# Which electrons set the quantum capacitance?

A transistor's gate and its channel form a capacitor. Part of the gate voltage falls across the insulating oxide. Another part is needed to raise the Fermi level, the energy up to which electron states are largely filled. The charge gained per volt of this second part is the quantum capacitance $C_q$, and it acts in series with the oxide capacitance $C_\text{ox}$:

$$\frac{C}{C_\text{ox}}=\frac{C_q}{C_q+C_\text{ox}}$$

The figure shows a model calculation for a semiconductor film 72 Å thick at 300 K, with properties close to those of gallium arsenide. Its electrons can occupy three kinds of energy minimum, called valleys: Γ lowest, L higher, X higher still. Each curve is one kind's contribution to $C_q$.

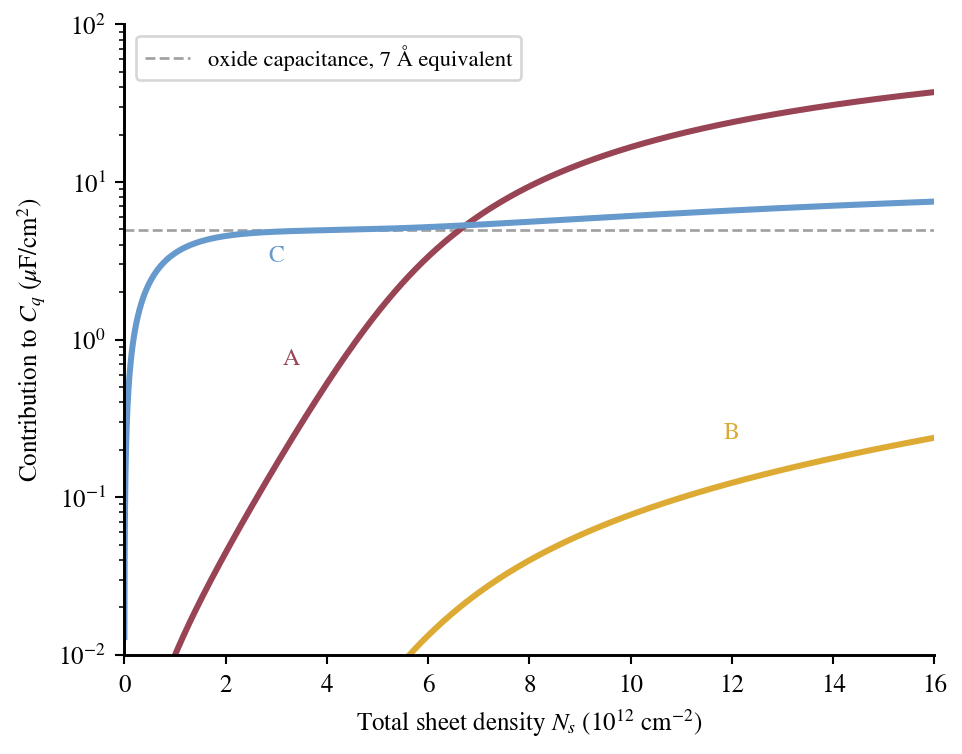

The valleys respond in order of energy, so C is Γ, A is L and B is X. The vertical scale is logarithmic: one labelled step is a factor of ten.

Start at a density of $2\times10^{12}\ \text{cm}^{-2}$. Curve A lies two steps below C, so L supplies about 1 % of $C_q$ and can be ignored. Further right, C runs almost level, close to the dashed oxide line. While A is still small, two nearly equal capacitances are in series, and the gate achieves only about half of $C_\text{ox}$.

Now find where A crosses C, and read the density below that point. Here the next electron added is equally likely to enter Γ or L, because the heights of the curves compare *added* charge, not stored charge. The stored charge is far from equal: even slightly beyond the crossing, Γ still holds about 85 % of the electrons. A minority already supplies half the response.

The reason is when each charge arrived. C has been near its present height since about $2\times10^{12}\ \text{cm}^{-2}$, so Γ has gained charge steadily as the Fermi level rose. A was still ten times lower at $4\times10^{12}\ \text{cm}^{-2}$: most of L's charge is recent.

L catches up this early because it has so many states. Its lowest level offers about 18 times as many per unit of energy as the lowest Γ level, since there are four L valleys and their electrons are heavier. Filling even a small fraction of them matches Γ's response.

At the right-hand edge, A and C together give about $37+7.5\approx45\ \mu\text{F/cm}^2$, against an oxide value of about 5. Hence

$$\frac{C}{C_\text{ox}}\approx\frac{45}{45+5}=0.9$$

This estimate leaves out the average distance of the electrons from the oxide, which would lower the capacitance further.

And X? Read the end of curve B and compare it with 45: it adds roughly half a per cent to $C_q$, and changes the gate capacitance by even less. Over the densities drawn, then, X can be dropped throughout. L can be dropped only at the left; at the right, it is the largest term.

A run of the calculation behind this needed 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
